How does the best line-end extension respond to a wider gap or a larger placement error?

A metal line ends just past a via, and the tip of a second line faces it across a gap. I can extend the first line end by a bias d, while the via and the facing tip stay put.

The overlap past the via edge is M₁ + d on average; below zero, the via is exposed. The gap exceeds its smallest permitted value by M₂ − d on average; below zero, I count a tip-to-tip short. The standard deviations of these two margins are s₁ and s₂, independent of d. My model has the assumed values M₁ = 4 nm, M₂ = 8 nm, s₁ = 1.5 nm and s₂ = 1.0 nm.

I choose d to make the smaller of the two ratios margin/deviation as large as possible. What happens to the best d, and to that worst-case ratio, if I make one of these changes at a time?

(a) The facing tip is moved 1 nm farther away.
(b) Poorer via placement raises s₁ by 0.5 nm.
(c) Poorer placement of the facing tip raises s₂ by 0.5 nm.
(d) The first line end prints 1 nm shorter on average at every d.

Can I see the signs before calculating?

ANSWER

Yes, once you know what fixes the optimum. Write k₁ = (M₁ + d)/s₁ and k₂ = (M₂ − d)/s₂. Their weighted mean does not contain d:

(s₁k₁ + s₂k₂)/(s₁ + s₂) = (M₁ + M₂)/(s₁ + s₂) = Z

The smaller ratio cannot exceed this mean, and it reaches it when k₁ = k₂. So Z is the largest worst-case ratio, and the best bias is

d* = s₁Z − M₁ = M₂ − s₂Z = (s₁M₂ − s₂M₁)/(s₁ + s₂)

Your starting point is d* = 3.20 nm and Z = 4.80.

Signs first

(a) The gap side gains margin. Extending the line shares that gain with the via side, so d* and Z both rise.
(b) Via coverage becomes the weaker side at the old bias. d* rises, but Z falls because the same total margin must cover more error.
(c) Now the gap is the weaker side, so d* falls. Z falls exactly as in (b), since it depends on the sum s₁ + s₂.
(d) Margin moves from the via side to the gap side. The total is unchanged, so Z stays put and d* rises by the full shortening.

Now the sizes

Let S = s₁ + s₂, and call the changes g in (a), e in (b) and (c), and p in (d). The two short forms of d* give Δd* = s₁ΔZ in (a) and (c), and Δd* = −s₂ΔZ in (b).

(a) ΔZ = g/S and Δd* = s₁g/S. Z rises to 5.20 and d* to 3.80 nm.
(b) ΔZ = −Ze/(S + e) and Δd* = s₂Ze/(S + e). Z falls to 4; d* rises to 4 nm.
(c) ΔZ is the same, but Δd* = −s₁Ze/(S + e). Z falls to 4; d* falls to 2 nm.
(d) ΔZ = 0 and Δd* = p. Z stays at 4.80; d* rises to 4.20 nm.

The bias therefore moves farther in (c) than in (b), by the factor s₁/s₂ = 1.50.

The peaks for (b) and (c) are equally high, but lie on opposite sides of the starting peak. The curves show the smaller of k₁ and k₂ against d, for the starting values M₁ = 4 nm, M₂ = 8 nm, s₁ = 1.5 nm and s₂ = 1.0 nm, and with one change at a time: a gap wider by 1 nm in (a), or a deviation larger by 0.5 nm in (b) and (c). Each changed curve shares one flank with the starting curve, and only the wider gap lifts the peak.

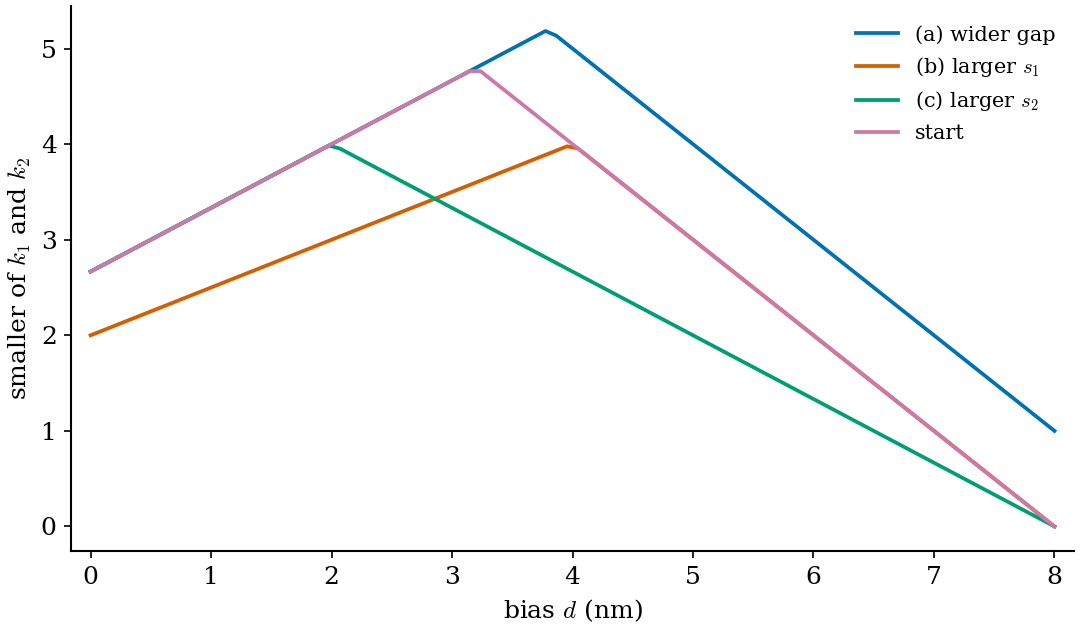

Readjusting matters, too. If you kept the old d in case (b), the via ratio would drop to s₁Z/(s₁ + e) = 3.60. Moving to the new d* brings the worst case back up to 4.